## Partially contracted NEVPT2 denominators as extended Koopmans energies

**On the reference state.** The Hamiltonian $H$ is spin-free. It has one-electron integrals $h_{pq}$ and two-electron integrals $(pq|p'q')$, in charge-cloud notation, over a finite set of real orthonormal orbitals. These are divided into doubly occupied core orbitals $i,j$, active orbitals $t,u,v,w,z$ holding $N$ electrons, and empty virtual orbitals $r,s$. Spin labels are $\sigma,\tau$, and $E_{pq}=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma}$. Projected on the states with full core and empty virtual orbitals, $H$ equals a constant plus

$$H_{\rm act}=\sum_{tu}\tilde h_{tu}E_{tu}+\frac12\sum_{tuvw}(tu|vw)\sum_{\sigma\tau}a^\dagger_{t\sigma}a^\dagger_{v\tau}a_{w\tau}a_{u\sigma},$$

where $\tilde h_{pq}=h_{pq}+\sum_i[2(pq|ii)-(pi|iq)]$. The reference $\Psi$ is the filled core times $\Phi$, a real normalised eigenvector of $H_{\rm act}$ with eigenvalue $E_0$, spin $S$ and definite spin projection. Brackets $\langle\cdots\rangle$ denote expectation values in $\Phi$, and $D_{tu}=\langle E_{tu}\rangle$ is the spin-summed density matrix.

**On the zeroth-order Hamiltonian.** The core and virtual orbitals are chosen to diagonalise their respective blocks of the Fock matrix

$$f_{pq}=\tilde h_{pq}+\sum_{vw}D_{vw}\left[(pq|vw)-\tfrac12(pv|wq)\right],\tag{1}$$

with eigenvalues $\varepsilon_i$ and $\varepsilon_r$. Apart from a constant that cancels in energy differences, the Dyall Hamiltonian is

$$H_D=\sum_i\varepsilon_iE_{ii}+\sum_r\varepsilon_rE_{rr}+H_{\rm act},$$

and $H_D\Psi=E_D\Psi$ with $E_D=2\sum_i\varepsilon_i+E_0$.

Sort the functions $E_{pq}E_{p'q'}\Psi$ that have core holes or virtual electrons by the orbitals these occupy. Each choice of orbitals spans one contracted space. Different spaces are orthogonal, and $H_D$ does not connect them, because it conserves every core and virtual occupation. Partially contracted second-order $n$-electron valence state perturbation theory (NEVPT2) takes $H_0=\sum PH_DP$, where $P$ runs over the projectors on $\Psi$, on each contracted space and on the remainder. Let $\Psi_\mu$ be the orthonormal eigenvectors of $H_0$ in one space, with eigenvalues $E_D+\Delta_\mu$ and $\Delta_\mu\neq0$. By Rayleigh–Schrödinger theory that space contributes

$$E^{(2)}=-\sum_\mu\frac{|\langle\Psi_\mu|H|\Psi\rangle|^2}{\Delta_\mu}.\tag{2}$$

**On which classes are meant.** Let $k$ be the change in the number of active electrons. The two classes treated here are spanned by the following functions, with $t$ running over the active orbitals.

| $k$ | $A_t$ | $B_t$ | orbital energy change $\omega$ |
|---|---|---|---|
| $-1$ | $E_{ri}E_{st}\Psi$ | $E_{si}E_{rt}\Psi$ | $\varepsilon_r+\varepsilon_s-\varepsilon_i$ |
| $+1$ | $E_{ri}E_{tj}\Psi$ | $E_{rj}E_{ti}\Psi$ | $\varepsilon_r-\varepsilon_i-\varepsilon_j$ |

The state $\Phi$ is frozen inside each function, while the coefficients of the $A_t$ and $B_t$ are free. Each function contains a single active operator. The classes with a lone virtual electron or a lone core hole also have $k=\mp1$, but they contain products of three active operators and lie outside this derivation. Superscripts $-$ and $+$ refer below to the two rows of the table.

**On where the commutator comes from.** Write $b_{t\sigma}=a_{t\sigma}$ for $k=-1$ and $b_{t\sigma}=a^\dagger_{t\sigma}$ for $k=+1$. Every term of $A_u$ or $B_u$ has the form $\pm O\,b_{u\sigma}\Psi$, where $O$ is a product of three core and virtual operators. The orbital-energy part of $H_D$ changes by $\omega$ under $O$. The operator $H_{\rm act}$ commutes with $O$, since each of its terms has an even number of active operators. Hence

$$(H_D-E_D)\,O\,b_{u\sigma}\Psi=O\,(\omega+H_{\rm act}-E_0)\,b_{u\sigma}\Psi .$$

The active factors of the matrix elements are therefore built from

$$M_{tu}=\sum_\sigma\langle b^\dagger_{t\sigma}b_{u\sigma}\rangle,\qquad K_{tu}=\sum_\sigma\langle b^\dagger_{t\sigma}(H_{\rm act}-E_0)b_{u\sigma}\rangle.\tag{3}$$

Both matrices are real and symmetric. Because $\Phi$ is an eigenvector, $(H_{\rm act}-E_0)b_{u\sigma}\Phi=[H_{\rm act},b_{u\sigma}]\Phi$. With the anticommutation rule $a_{t\sigma}a^\dagger_{u\sigma}=\delta_{tu}-a^\dagger_{u\sigma}a_{t\sigma}$ and the unit matrix $I$, this gives

$$M^-=D,\qquad K^-_{tu}=\sum_\sigma\langle a^\dagger_{t\sigma}[H_{\rm act},a_{u\sigma}]\rangle,$$

$$M^+=2I-D,\qquad K^+_{tu}=\sum_\sigma\langle a_{t\sigma}[H_{\rm act},a^\dagger_{u\sigma}]\rangle.$$

**On why spin-summed matrices suffice for an open shell.** For $k=-1$, reordering the operators gives

$$A_t=\sum_{\sigma\tau}a^\dagger_{r\sigma}a^\dagger_{s\tau}a_{t\tau}a_{i\sigma}\Psi,\qquad B_t=-\sum_{\sigma\tau}a^\dagger_{r\tau}a^\dagger_{s\sigma}a_{t\tau}a_{i\sigma}\Psi .$$

Take $r\neq s$. A matrix element vanishes unless the spins in $r$, $s$ and $i$ agree on its two sides. Between $A_t$ and $A_u$, or between $B_t$ and $B_u$, this leaves a free sum over $\sigma$, worth 2, and the sum over $\tau$ that appears in (3). Between $A_t$ and $B_u$ it forces all four spin labels to coincide, which leaves the sum in (3) with a factor $-1$. The overlap matrix and the matrix of $H_D-E_D$ are thus

$$\begin{pmatrix}2&-1\\-1&2\end{pmatrix}\otimes M\qquad\text{and}\qquad\begin{pmatrix}2&-1\\-1&2\end{pmatrix}\otimes(\omega M+K).\tag{4}$$

For $k=+1$ and $i\neq j$, the terms of $A_t$ are $a^\dagger_{r\sigma}a^\dagger_{t\tau}a_{j\tau}a_{i\sigma}\Psi$ and those of $B_t$ are $-a^\dagger_{r\sigma}a^\dagger_{t\tau}a_{j\sigma}a_{i\tau}\Psi$. Matching the spins in $r$, $i$ and $j$ gives (4) again. The value of $S$ did not enter the count.

The combinations

$$F_t=\frac{A_t+B_t}{\sqrt2},\qquad G_t=\frac{A_t-B_t}{\sqrt6}$$

turn the $2\times2$ factor into the unit matrix. They form two uncoupled sets, each with overlap $M$ and with $\omega M+K$ as the matrix of $H_D-E_D$. If $r=s$ for $k=-1$, or $i=j$ for $k=+1$, then $A_t=B_t$. Both spin pairings then contribute to the same element, with weight $2-1=1$, and there is one such set.

**On the eigenvalue problem.** Diagonalising $H_D-E_D$ within a set means solving $(\omega M+K)c=\Delta\,Mc$. The term $\omega M$ shifts the roots and leaves the vectors unchanged, so it suffices to solve

$$K^\mp c_\mu=e^\mp_\mu M^\mp c_\mu,\qquad c_\mu^{\mathsf T}M^\mp c_\nu=\delta_{\mu\nu}.\tag{5}$$

The denominators are

$$\boxed{\Delta^-_\mu=\varepsilon_r+\varepsilon_s-\varepsilon_i+e^-_\mu,\qquad\Delta^+_\mu=\varepsilon_r-\varepsilon_i-\varepsilon_j+e^+_\mu.}\tag{6}$$

Equation (5) carries no core or virtual label. Two eigenvalue problems, each with the dimension of the active orbital set, therefore supply every denominator of the two classes.

To treat a singular $M$, put $\varphi_\sigma=\sum_tc_tb_{t\sigma}\Phi$, so that $c^{\mathsf T}Mc=\sum_\sigma\|\varphi_\sigma\|^2\geq0$. A null vector of $M$ has $\varphi_\sigma=0$, hence $Kc=0$, and represents no function. Such vectors are natural orbitals of occupation 0 for $k=-1$ and of occupation 2 for $k=+1$. They are discarded, and the number of roots is the rank of $M$.

**On the name "extended Koopmans".** By (3), the roots of (5) are the stationary values of

$$\frac{c^{\mathsf T}Kc}{c^{\mathsf T}Mc}=\frac{\sum_\sigma\langle\varphi_\sigma|H_{\rm act}-E_0|\varphi_\sigma\rangle}{\sum_\sigma\langle\varphi_\sigma|\varphi_\sigma\rangle}.$$

This is the spin-averaged energy needed to remove an electron from the orbital $c$, or to add one to it, with the correlated state otherwise frozen. Its stationary values define the extended Koopmans energies.

The anticommutation rules give

$$[H_{\rm act},a_{u\sigma}]=-\sum_v\tilde h_{uv}a_{v\sigma}-\sum_{vwz}(uv|wz)E_{wz}a_{v\sigma},$$

so $K^-$ follows from the one- and two-particle density matrices. Taking the adjoint and anticommuting with $a_{t\sigma}$ yields

$$\sum_\sigma\{a_{t\sigma},[H_{\rm act},a^\dagger_{u\sigma}]\}=2\tilde h_{tu}+\sum_{vw}[2(tu|vw)-(tv|wu)]E_{wv}.$$

By (1), the expectation value of the right side is $2f_{tu}$. On the left, one operator order gives $K^+_{tu}$. The other gives $\sum_\sigma\langle a^\dagger_{u\sigma}(E_0-H_{\rm act})a_{t\sigma}\rangle=-K^-_{ut}$. With $f$ denoting the active block,

$$K^+-K^-=2f.\tag{7}$$

For a filled active space $K^+=0$ and $M^-=2I$, so the $-e^-_\mu$ are the eigenvalues of $f$. For an empty one $K^-=0$ and $M^+=2I$, so the $e^+_\mu$ are those eigenvalues. For canonical Hartree–Fock orbitals these two limits are Koopmans' theorem, and (6) then reduces to Møller–Plesset differences of orbital energies.

**On the numerators.** The part of $H\Psi$ with the given holes and virtual electrons is $\sum_t(g_tA_t+g'_tB_t)$. For $k=-1$ the coefficients are $g_t=(ri|st)$ and $g'_t=(si|rt)$; for $k=+1$ they are $g_t=(ri|tj)$ and $g'_t=(rj|ti)$. Each integral occurs twice in $H$, which cancels the factor $\tfrac12$. In terms of the uncoupled sets,

$$g_tA_t+g'_tB_t=\sqrt{\tfrac12}\,(g_t+g'_t)F_t+\sqrt{\tfrac32}\,(g_t-g'_t)G_t.$$

Define $\gamma_\mu=c_\mu^{\mathsf T}Mg$ and $\gamma'_\mu=c_\mu^{\mathsf T}Mg'$. The two eigenfunctions that share $\Delta_\mu$ have squared couplings $\tfrac12(\gamma_\mu+\gamma'_\mu)^2$ and $\tfrac32(\gamma_\mu-\gamma'_\mu)^2$, so (2) becomes

$$E^{(2)}=-\sum_\mu\frac{2(\gamma_\mu^2+\gamma_\mu'^2-\gamma_\mu\gamma'_\mu)}{\Delta_\mu}.\tag{8}$$

For coinciding labels the part of $H\Psi$ is $\sum_tg_tA_t$, and the numerator is $\gamma_\mu^2$.

**On what the roots bound.** For $k=-1$, introduce an empty auxiliary orbital $s$ on which $H_{\rm act}$ does not act, and form $\chi_t=E_{st}\Phi$. These functions have overlap $M^-$, and $K^-$ is their matrix of $H_{\rm act}-E_0$. Since $E_{st}$ commutes with the total spin, they have the spin and spin projection of $\Phi$.

Consider all states with these spin quantum numbers, $N-1$ active electrons and one electron in $s$. By the addition of angular momenta, this space contains one state for each $(N-1)$-electron multiplet of spin $S\pm\tfrac12$ (spin $\tfrac12$ if $S=0$). Equation (5) is the Ritz problem in its subspace spanned by the $\chi_t$. For $k=+1$ the same argument applies with a doubly occupied auxiliary orbital $j$ and the operators $E_{tj}$.

Number the roots in ascending order from $\mu=1$. Number likewise the eigenvalues $E_\mu(N\mp1)$ of $H_{\rm act}$, counting each multiplet of the allowed spins once. By the Hylleraas–Undheim–MacDonald theorem, the $\mu$-th Ritz value of a Hermitian operator is at least its $\mu$-th eigenvalue:

$$e^\mp_\mu\;\geq\;L^\mp_\mu\equiv E_\mu(N\mp1)-E_0.\tag{9}$$

Equality holds if the $\chi_t$ span the whole space. Thus $e^-_\mu$ bounds an active-space ionisation energy from above, and $-e^+_\mu$ bounds an active-space electron affinity from below. Both refer to $H_{\rm act}$ in the orbitals of the reference.

**On the sign of the denominators.** Positivity does not follow from $\Phi$ being the lowest $N$-electron state of $H_{\rm act}$. To see this, add $\lambda\sum_tE_{tt}$ to $H$ at fixed orbitals. The state $\Phi$, the order of the $N$-electron levels and all $\varepsilon_i$ and $\varepsilon_r$ stay the same, while $e^\mp_\mu$ changes by $\mp\lambda$. A sufficiently large $\lambda$ makes $\Delta^-_\mu$ negative.

A further premise is therefore needed. Let $\varepsilon_C$ be the highest core energy and $\varepsilon_V$ the lowest virtual energy. Equations (6) and (9) give

$$\Delta^-_\mu\geq(\varepsilon_V-\varepsilon_C)+(\varepsilon_V+L^-_1),\qquad\Delta^+_\mu\geq(\varepsilon_V-\varepsilon_C)+(L^+_1-\varepsilon_C).\tag{10}$$

The three distinct brackets are the least energies, under $H_D$ and for the allowed spins, of moving an electron from core to virtual orbitals with $\Phi$ unchanged, from active to virtual orbitals, and from core to active orbitals. If all three are positive, every denominator of both classes is positive. The numerators in (8) are sums of squares, so every contribution is then negative or zero.

**On the $\pi^*$ space of triplet O₂.** Take a model with two electrons in two degenerate $\pi_g$ orbitals $x$ and $y$. Write $\tilde h_{xx}=\tilde h_{yy}=\tilde h$, $(xx|xx)=(yy|yy)=U$, $(xx|yy)=J$ and $(xy|xy)=X$. Active integrals with an odd number of $y$ labels vanish by reflection. Axial symmetry requires the orbital $(x+y)/\sqrt2$ to have the same self-repulsion as $x$. Hence $U=\tfrac12(U+J)+X$, or $U=J+2X$.

The triplet has $E_0=2\tilde h+J-X$. The singlets lie at $2\tilde h+J+X$ (twice) and $2\tilde h+J+3X$, so the triplet is lowest for $X>0$. Its component $\Phi=a^\dagger_{x\uparrow}a^\dagger_{y\uparrow}|0\rangle$ has $D=I$, and therefore $M^-=M^+=I$.

Removing an electron leaves an eigenstate of energy $\tilde h$. Adding one gives the configuration $x^2y$ or $xy^2$, an eigenstate of energy $3\tilde h+U+2J-X$. Each ion has two doublets and no further multiplet, so the two $\chi_t$ span the whole space and (9) is an equality. The doubly degenerate roots are

$$e^-=-\tilde h-J+X,\qquad e^+=\tilde h+U+J.$$

Equation (1) gives $f_{xx}=f_{yy}=\tilde h+\tfrac12U+J-\tfrac12X$. In agreement with (7),

$$e^\mp=\mp f_{xx}+\tfrac12(U+X).$$

Replacing $H_{\rm act}$ in $H_D$ by the one-electron operator $\sum_{tu}f_{tu}E_{tu}$ would give the roots $\mp f_{xx}$ with the same numerators. The term $\tfrac12(U+X)$ is thus the effect of keeping the active two-electron interaction in $H_D$.

All parameters that follow are assumed, and the results belong to the model. With $\tilde h$ = −26 eV, $J$ = 15 eV and $X$ = 0.5 eV, one finds $U$ = 16.0 eV and $f_{xx}$ = -3.25 eV.

Assume a $\sigma_g$ core orbital $i$ at −18 eV and a $\pi_u$ core orbital $j$ at −16 eV, the latter being the highest core level. Assume a $\sigma_u$ virtual orbital $r$ at 10 eV, the lowest virtual level, and a $\pi_u$ virtual orbital $s$ at 20 eV. Both $\pi_u$ orbitals are of $x$ type, so $g_y=g'_y=0$ by reflection. For both classes assume $g_x$ = 1 eV and $g'_x$ = 0.5 eV. Equations (6) and (8) then give:

| Quantity | $k=-1$, labels $i,r,s$ | $k=+1$, labels $i,j,r$ |
|---|---|---|
| $\omega$ (eV) | 48.00 | 44.00 |
| $e$ (eV) | 11.50 | 5.00 |
| $\Delta$ (eV) | 59.50 | 49.00 |
| $E^{(2)}$ (meV) | -25.2 | -30.6 |
| $\Delta$, one-electron operator (eV) | 51.25 | 40.75 |
| $E^{(2)}$, one-electron operator (meV) | -29.3 | -36.8 |

Each extended Koopmans denominator exceeds its one-electron counterpart by $\tfrac12(U+X)$ = 8.25 eV, which makes each contribution smaller in magnitude. The three brackets in (10) are $\varepsilon_V-\varepsilon_C$ = 26.0 eV, $\varepsilon_V+L^-_1$ = 21.5 eV and $L^+_1-\varepsilon_C$ = 21.0 eV. All are positive, so for any choice of core and virtual labels the model has $\Delta^-\geq$ 47.5 eV and $\Delta^+\geq$ 47.0 eV.

Adding $\lambda\sum_tE_{tt}$ to $H$, as in the argument on the sign of the denominators, shifts $\tilde h$ by $\lambda$; the plot follows the two tabulated denominators and their lower bounds (10) as $\tilde h$ varies, with $J$ = 15 eV, $X$ = 0.5 eV and the core and virtual energies held fixed. The denominators move in opposite directions, and although the triplet remains the lowest two-electron state throughout, $\Delta^-$ turns negative above $\tilde h$ = 33.5 eV and $\Delta^+$ below -75.0 eV. All three brackets in (10) are positive only between -47.0 eV and -4.5 eV, so that premise is sufficient for positive denominators but not necessary.

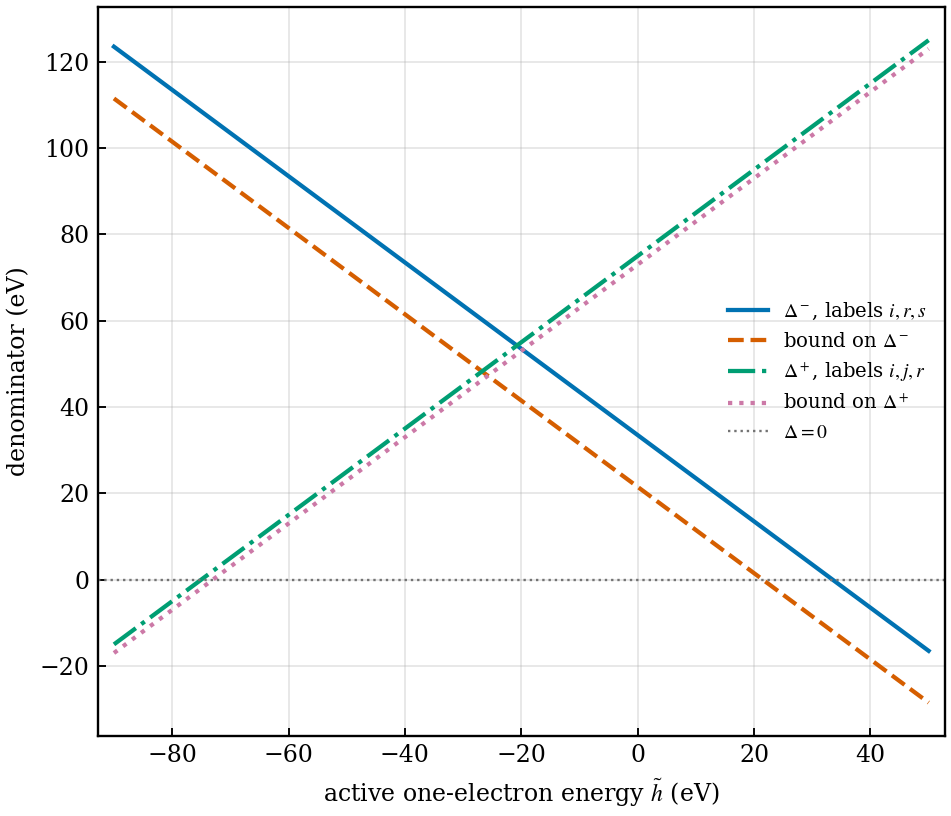

